# A size-independent threshold for plastic abrasion by embedded particles

An abrasive particle caught between a polishing pad and a metal film is loaded by the pad and supported by the film. If the pad flows plastically around the particle, the load grows as the square of the particle radius. The load at which the elastic contact first yields the film grows as the square of the radius too, so the radius drops out of the condition for yield. We derive this condition in a model with one particle, one pressure mode and one coordinate, evaluate it for a model of alumina on tungsten, and compare it with a general scaling argument.

## Premises and the load on the particle

The film occupies $z>0$, and $r$ is the distance from the axis through the particle centre. Stresses are positive in tension, and pressures are positive in compression. The premises are these.

1. The particle is an isotropic sphere of radius $R$, with Young's modulus $E_a$ and Poisson ratio $\nu_a$. It remains linearly elastic.
2. The film is a homogeneous, isotropic continuum without residual stress, with elastic constants $E$ and $\nu$. It is linearly elastic until the von Mises equivalent stress reaches the uniaxial yield stress $Y$, which is independent of the size of the stressed volume.
3. The contact radius $a$ is small compared with $R$ and with the film thickness. Both bodies then deform as half-spaces, and the gap between the undeformed surfaces is $r^2/2R$.
4. The contact is quasi-static and free of friction and adhesion. The film carries no load other than that of the particle.
5. The pad is fully yielding. It exerts a uniform normal pressure $H_p$, the pad hardness, on the hemisphere that faces away from the film, and it exerts no shear traction. $H_p$ is independent of $R$.
6. Yield is sought on the axis $r=0$. For the Poisson ratios used here, 0.2 to 0.4, the largest equivalent stress of the Hertz field lies on this axis; this known property of the field is taken as a premise.

Let the pad cover a spherical cap of polar half-angle $\theta_c$. A ring at polar angle $\theta$ has area $2\pi R^2\sin\theta\,d\theta$, and the fraction $\cos\theta$ of the pressure on it acts along the axis. The load is therefore

$$
P=2\pi R^2H_p\int_0^{\theta_c}\sin\theta\cos\theta\,d\theta=\pi R^2H_p\sin^2\theta_c=H_pA, \tag{1}
$$

where $A$ is the area of the cap projected on the film. Premise 5 sets $\theta_c=\pi/2$, so that $P=\pi R^2H_p$.

## One pressure mode

The model keeps a single mode of the pressure between particle and film,

$$
p(r)=p_0\sqrt{1-r^2/a^2}\quad (r\le a),\qquad p(r)=0\quad(r>a), \tag{2}
$$

with amplitude $p_0$ and radius $a$. By Boussinesq's solution for a normal point force on a half-space, the inward displacements of the two surfaces add up to

$$
w=\frac{1}{\pi E^*}\int\frac{p\,dS}{s},\qquad
\frac{1}{E^*}=\frac{1-\nu^2}{E}+\frac{1-\nu_a^2}{E_a}. \tag{3}
$$

Here $s$ is the distance from the loaded element $dS$ to the point where $w$ is evaluated, and $E^*$ is the contact modulus.

Take polar coordinates $(s,\varphi)$ centred on that point, with $\varphi$ measured from the radial direction. The element $dS=s\,ds\,d\varphi$ cancels the factor $1/s$, which leaves integrals of the pressure along straight lines. The line at angle $\varphi$ cuts the contact circle in a chord of half-length $b=(a^2-r^2\sin^2\varphi)^{1/2}$. At distance $x$ from the midpoint of the chord the pressure is $(p_0/a)(b^2-x^2)^{1/2}$, and its integral along the chord is $\pi p_0b^2/2a$. For a point inside the contact, every line with $0\le\varphi<\pi$ meets the circle, and

$$
w(r)=\frac{p_0}{2aE^*}\int_0^\pi\left(a^2-r^2\sin^2\varphi\right)d\varphi
=\frac{\pi p_0}{4aE^*}\left(2a^2-r^2\right). \tag{4}
$$

If the distant parts of the two bodies approach by $\delta$, the gap between the deformed surfaces is $h(r)=r^2/2R-\delta+w(r)$. Contact requires $h=0$ for $r\le a$. Equation (4) consists of a constant and a term in $r^2$, so it meets this requirement at every point of the contact if

$$
p_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{\pi p_0a}{2E^*}=\frac{a^2}{R}. \tag{5}
$$

The surfaces must also stay apart outside the contact. For $r>a$ the lines that meet the circle have $|\sin\varphi|<a/r$. Integration over this range, with $p_0$ from (5), gives

$$
w(r)=\frac{1}{\pi R}\left[(2a^2-r^2)\arcsin\frac ar+a\sqrt{r^2-a^2}\right].
$$

With $a/r=\cos\chi$ and $0<\chi<\pi/2$, the gap becomes

$$
h=\frac{a^2}{\pi R}\left[\chi\tan^2\chi+\tan\chi-\chi\right]. \tag{6}
$$

This is positive because $\tan\chi>\chi$. The mode thus closes the gap inside the contact, leaves it open outside, and exerts no tension. Since the frictionless elastic contact problem has a unique solution, the single mode is that solution, the Hertz contact, and any further mode would have zero amplitude.

## One coordinate

Equations (5) leave one free parameter, which we take to be the dimensionless contact radius $\varepsilon=a/R$. Then $p_0=2E^*\varepsilon/\pi$ and $\delta=R\varepsilon^2$. The contact force and the stored elastic energy are

$$
F=\int p\,dS=\frac{2\pi}{3}p_0a^2=\frac43E^*R^2\varepsilon^3,\qquad
U=\frac12\int p\,w\,dS=\frac{8}{15}E^*R^3\varepsilon^5. \tag{7}
$$

The pad load is independent of $\delta$, so it contributes $-P\delta$ to the potential energy. The total is

$$
V(\varepsilon)=R^3\left[\frac{8}{15}E^*\varepsilon^5-\pi H_p\,\varepsilon^2\right]. \tag{8}
$$

The particle size appears as an overall factor and cannot shift the minimum. The derivative

$$
\frac{dV}{d\varepsilon}=2R^3\varepsilon\left[\frac43E^*\varepsilon^3-\pi H_p\right]
$$

changes sign once for $\varepsilon>0$, from negative to positive, at the point where $F=P$. The equilibrium is therefore

$$
\varepsilon=\left(\frac{3\pi H_p}{4E^*}\right)^{1/3},\qquad
p_0=\left(\frac{6H_pE^{*2}}{\pi^2}\right)^{1/3}. \tag{9}
$$

Both quantities are independent of $R$. The force balance can also be written as $\tfrac23p_0=H_p/\varepsilon^2$. The particle collects the pad pressure over the area $\pi R^2$ and delivers it over the area $\pi a^2$, so the mean pressure on the film exceeds the pad hardness by the factor $1/\varepsilon^2$.

## The stress on the axis

Yield depends on the differences between the principal stresses, so we need the stress field below the contact. In Boussinesq's solution a normal force $dF$, applied at distance $\rho$ from a point of depth $z$, produces there

$$
d\sigma_z=-\frac{3z^3}{2\pi\rho^5}\,dF,\qquad
dT=-\frac{(1+\nu)z}{\pi\rho^3}\,dF,
$$

where $T$ is the trace of the stress tensor. For a point on the axis, a ring of radius $r$ has $\rho^2=r^2+z^2$ and $dF=2\pi r\,p(r)\,dr$. The substitution $t=(1-r^2/a^2)^{1/2}$ makes both integrals elementary. With the reduced depth $\zeta=z/a$,

$$
\frac{\sigma_z}{p_0}=-3\zeta^3\int_0^1\frac{t^2\,dt}{(1+\zeta^2-t^2)^{5/2}}=-\frac{1}{1+\zeta^2},
$$

$$
\frac{T}{p_0}=-2(1+\nu)\zeta\int_0^1\frac{t^2\,dt}{(1+\zeta^2-t^2)^{3/2}}=-2(1+\nu)\left(1-\zeta\operatorname{arccot}\zeta\right).
$$

On the axis, symmetry removes the shear stresses and makes the radial and hoop stresses equal, each being $\sigma_r=(T-\sigma_z)/2$. For such a state the von Mises and Tresca criteria both reduce to $|\sigma_r-\sigma_z|=Y$. The stress difference is

$$
\sigma_r-\sigma_z=p_0\,g(\zeta),\qquad
g(\zeta)=\frac{3}{2(1+\zeta^2)}-(1+\nu)\left(1-\zeta\operatorname{arccot}\zeta\right). \tag{10}
$$

The function $g$ starts from $g(0)=\tfrac12-\nu$ and tends to zero at great depth. Its derivatives are

$$
g'=(1+\nu)\left(\operatorname{arccot}\zeta-\frac{\zeta}{1+\zeta^2}\right)-\frac{3\zeta}{(1+\zeta^2)^2},\qquad
g''=\frac{(7-2\nu)\zeta^2-(5+2\nu)}{(1+\zeta^2)^3}.
$$

The slope $g'$ begins at the positive value $(1+\nu)\pi/2$, falls until $g''$ changes sign, and then rises towards zero from below. It therefore vanishes at a single depth $\zeta_m>0$. Hence $g$ is positive at all depths and has one maximum, which lies below the surface.

The condition $g'(\zeta_m)=0$ is linear in $\nu$ and can be solved for it. The same condition eliminates the inverse cotangent from (10). Writing $g(\zeta_m)=1/c$, we obtain the maximum in closed parametric form:

$$
1+\nu=\frac{3\zeta_m}{(1+\zeta_m^2)\left[(1+\zeta_m^2)\operatorname{arccot}\zeta_m-\zeta_m\right]},\qquad
\frac1c=\frac{\tfrac12-\nu}{1+\zeta_m^2}+\frac{3\zeta_m^2}{(1+\zeta_m^2)^2}. \tag{11}
$$

The number $c$ is a function of the film's Poisson ratio. It increases with $\nu$, because $\zeta\operatorname{arccot}\zeta<1$ makes $g$ decrease with $\nu$ at every depth.

## The threshold

The largest equivalent stress in the film is $p_0/c$, so the film first yields when $p_0=cY$. Inserting the equilibrium pressure (9) and cubing gives the condition for plastic flow:

$$
\boxed{\,H_p>H_c=\frac{\pi^2(cY)^3}{6E^{*2}}\,} \tag{12}
$$

The threshold hardness $H_c$ contains the yield stress of the film and the elastic constants of film and particle, and it does not contain $R$. At the threshold, the reduced contact radius, the depth of first yield and the load are

$$
\varepsilon_c=\frac{\pi cY}{2E^*},\qquad z_c=\zeta_m\varepsilon_cR,\qquad P_c=\pi R^2H_c. \tag{13}
$$

The requirement $a\ll R$ of premise 3 becomes $\pi cY\ll2E^*$. The ratio $H_c/Y=(\pi^2c^3/6)(Y/E^*)^2$ is of second order in $Y/E^*$, so a pad whose hardness is far below the yield stress of the film can still make the film yield.

A particle that slides slowly and without friction carries its stress field along with it. For $H_p<H_c$ the film stays elastic and recovers its shape behind the particle, whatever the radius. For $H_p>H_c$ the elastic solution violates the yield criterion, and plastic flow occurs under particles of every radius that satisfies the premises. Inequality (12) marks the onset of this flow and is thus a necessary condition for a plastic groove in the model.

## Numbers for alumina on tungsten

The compiled room-temperature elastic constants of body-centred cubic tungsten, as listed by Blaschke, are $C_{11}$ = 522.39 GPa, $C_{12}$ = 204.37 GPa and $C_{44}$ = 160.58 GPa. The Zener ratio $2C_{44}/(C_{11}-C_{12})$, which equals 1 for an isotropic solid, is 1.01. For the isotropic film of premise 2 we take the Voigt averages of the bulk and shear moduli,

$$
K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},
$$

from which

$$
E=\frac{9G}{3+G/K},\qquad \nu=\frac{E}{2G}-1.
$$

The values are $K$ = 310 GPa, $G$ = 160 GPa, $E$ = 410 GPa and $\nu$ = 0.280. For this Poisson ratio, (11) gives $\zeta_m$ = 0.474 and $c$ = 1.589. The equivalent stress is 0.629 $p_0$ at the depth $\zeta_ma$, against 0.220 $p_0$ at the centre of the contact surface.

The remaining inputs are assumed parameters of the model. The particle that stands for alumina has the assumed constants $E_a$ = 400 GPa and $\nu_a$ = 0.25. The film has an assumed yield stress $Y$ = 2 GPa, and the pad an assumed hardness $H_p$ = 50 MPa. The results that follow rest on these parameters and are the model's.

The contact modulus is $E^*$ = 218 GPa. The film first yields at a peak pressure $cY$ = 3.18 GPa, and (12) gives

$H_c$ = 1.11 MPa.

The reduced contact radius at the threshold is $\varepsilon_c$ = 0.0229, so the mean contact pressure is 1900 times the pad pressure. The table gives the state of first yield for three particle radii, with the load computed from (7).

| $R$ (nm) | $a$ (nm) | $\delta$ (nm) | $z_c$ (nm) | $P_c$ (nN) | $P_c/\pi R^2$ (MPa) |
|---|---|---|---|---|---|
| 100 | 2.29 | 0.0526 | 1.09 | 35.0 | 1.11 |
| 300 | 6.88 | 0.158 | 3.26 | 315 | 1.11 |
| 1000 | 22.9 | 0.526 | 10.9 | 3500 | 1.11 |

From the first row to the last, each length grows by a factor of 10 and the load by a factor of 100, while the pad pressure needed to supply that load stays the same. The assumed pad hardness is 44.9 times the threshold, so all three particles yield the film.

The threshold varies as the cube of the yield stress. With the elastic constants and the pad unchanged, four assumed yield stresses give the following results.

| $Y$ (GPa) | $H_c$ (MPa) | $H_p/H_c$ | State of the film |
|---|---|---|---|
| 1 | 0.139 | 359 | yields |
| 2 | 1.11 | 44.9 | yields |
| 4 | 8.92 | 5.61 | yields |
| 8 | 71.3 | 0.701 | elastic |

Solved for the yield stress, (12) states that a given pad yields every film with

$$
Y<Y_{\max}=\frac1c\left(\frac{6H_pE^{*2}}{\pi^2}\right)^{1/3}. \tag{14}
$$

For the assumed pad, $Y_{\max}$ = 7.11 GPa. Doubling this limit requires a pad 8 times as hard.

The compliance of the particle enters through $E^{*2}$. A rigid particle has the largest possible contact modulus, $E/(1-\nu^2)$ = 444 GPa, and lowers the threshold for $Y$ = 2 GPa to 0.267 MPa. The assumed elasticity of the particle therefore raises the threshold by a factor of 4.17: a compliant particle spreads the same load over a larger contact.

## Comparison with the general statement

The general statement is that, for geometrically similar particles driven by a fully yielding pad, the hardness at first yield is independent of size, and that for a rounded tip it is proportional to $Y^3/E^{*2}$. Both parts follow from scaling arguments that need no pressure mode.

**Independence of size.** Take the elastic solution for a particle of any shape on a half-space, and multiply all coordinates and all displacements by $\lambda$. Strains are ratios of displacements to lengths, so strains and stresses are unchanged at corresponding points. The equilibrium equations and the contact conditions remain satisfied, and the contact force is multiplied by $\lambda^2$. The pad load $H_pA$ is also multiplied by $\lambda^2$ at fixed $H_p$. The enlarged solution is therefore the one that the same pad produces with the enlarged particle. Any yield criterion that is written in terms of the local stress and contains no length is met at the same $H_p$ for both. In the one-mode model this invariance appears as the overall factor $R^3$ in (8).

**The cubic law.** Let the particle touch the film with a paraboloidal tip of radius $R_t$. Keep $R_t$ fixed, and multiply the coordinates by $\lambda$ and the displacements by $\lambda^2$. The initial gap $r^2/2R_t$ scales like the displacements, so the contact conditions again remain satisfied. Stresses are multiplied by $\lambda$ and the force by $\lambda^3$, and the largest equivalent stress $\sigma_{\max}$ is therefore proportional to $P^{1/3}$. By (3), the elastic constants enter the contact pressure through $E^*$, and the stress that a given pressure produces in the film involves the further constant $\nu$. Dimensional analysis then fixes the form

$$
\sigma_{\max}=k(\nu)\left(\frac{PE^{*2}}{R_t^2}\right)^{1/3}.
$$

With $P=H_pA$, the condition $\sigma_{\max}>Y$ becomes

$$
H_p>\frac{R_t^2}{A\,k^3}\,\frac{Y^3}{E^{*2}}. \tag{15}
$$

Scaling leaves the number $k$ undetermined, and the one-mode model supplies it. Setting $\sigma_{\max}=p_0/c$ and using (9) with $P=\pi R^2H_p$ and $R_t=R$ gives $k=6^{1/3}/(\pi c)$, which is 0.364 for the tungsten film. Equation (15) then reads

$$
H_p>\frac{\pi R_t^2}{A}\,H_c. \tag{16}
$$

For the sphere embedded to its equator the prefactor is 1, and (12) is recovered. For other particles the prefactor depends on shape and is unchanged by enlargement. A tip whose radius is half the radius of the projected area, for example, lowers the threshold by a factor of 4.

**The numerical coefficient.** At $\nu$ = 0.3, equation (11) gives $c$ = 1.613, which rounds to $c_0$ = 1.6. With this fixed coefficient the threshold takes the form

$$
H_p>H_0=\frac{\pi^2(c_0Y)^3}{6E^{*2}}. \tag{17}
$$

The table compares (12) with (17) at equal $Y$ and $E^*$, where $H_c/H_0=(c/c_0)^3$.

| $\nu$ | $\zeta_m$ | $c$ | $\pi^2c^3/6$ | $H_c/H_0$ |
|---|---|---|---|---|
| 0.2 | 0.448 | 1.499 | 5.54 | 0.822 |
| 0.280 (tungsten) | 0.474 | 1.589 | 6.60 | 0.980 |
| 0.3 | 0.481 | 1.613 | 6.90 | 1.024 |
| 0.4 | 0.514 | 1.738 | 8.64 | 1.283 |

For the model of alumina on tungsten, (17) gives $H_0$ = 1.14 MPa, which is 2.1 per cent above the value from (12). The Poisson ratio changes the coefficient of the threshold and leaves its independence of $R$ intact.

## Loads that bring the size back

The cancellation requires a load proportional to $R^2$. If every particle instead carries the same prescribed load $P$, the condition $P>P_c$ of (13) becomes

$$
R<\left(\frac{P}{\pi H_c}\right)^{1/2},
$$

and the small particles are the ones that yield the film. For $P$ = 100 nN and $Y$ = 2 GPa, the limiting radius is 169 nm. Of the three particles in the first table, the smallest then yields the film and the other two leave it elastic.

For which radii does the load on a particle exceed the load $P_c=\pi R^2H_c$ at which the film first yields? The plot shows $P_c$ against $R$ on logarithmic axes for the model of alumina on tungsten with $Y$ = 2 GPa, together with the load from the assumed pad of hardness $H_p$ = 50 MPa and the prescribed load $P$ = 100 nN. The pad load runs parallel to $P_c$ and exceeds it by a factor of 44.9 at every radius, whereas the prescribed load crosses $P_c$ at $R$ = 169 nm and yields the film only under smaller particles.

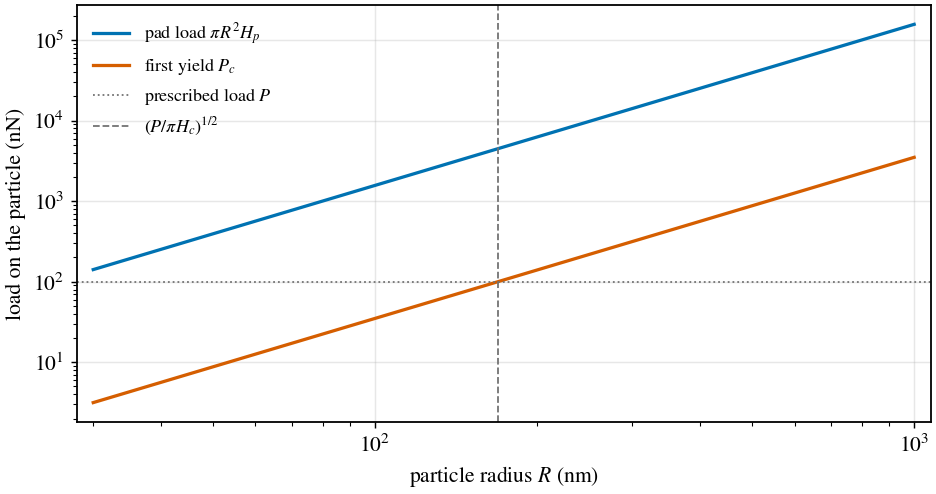

If the pad pressure $H_p$ acts on a cap of depth $d\le R$, the projected area is $A=\pi(2Rd-d^2)$. For $H_p>H_c$, condition (16) with $R_t=R$ becomes

$$
\frac dR>1-\sqrt{1-\frac{H_c}{H_p}}. \tag{18}
$$

The right-hand side is 0.0112 for the assumed pad and $Y$ = 2 GPa. At a common depth $d$, this inequality sets an upper limit on the radius of the particles that yield the film. At a common fractional depth $d/R$, the particles are loaded in geometrically similar ways, and they all reach the threshold at the same pad hardness.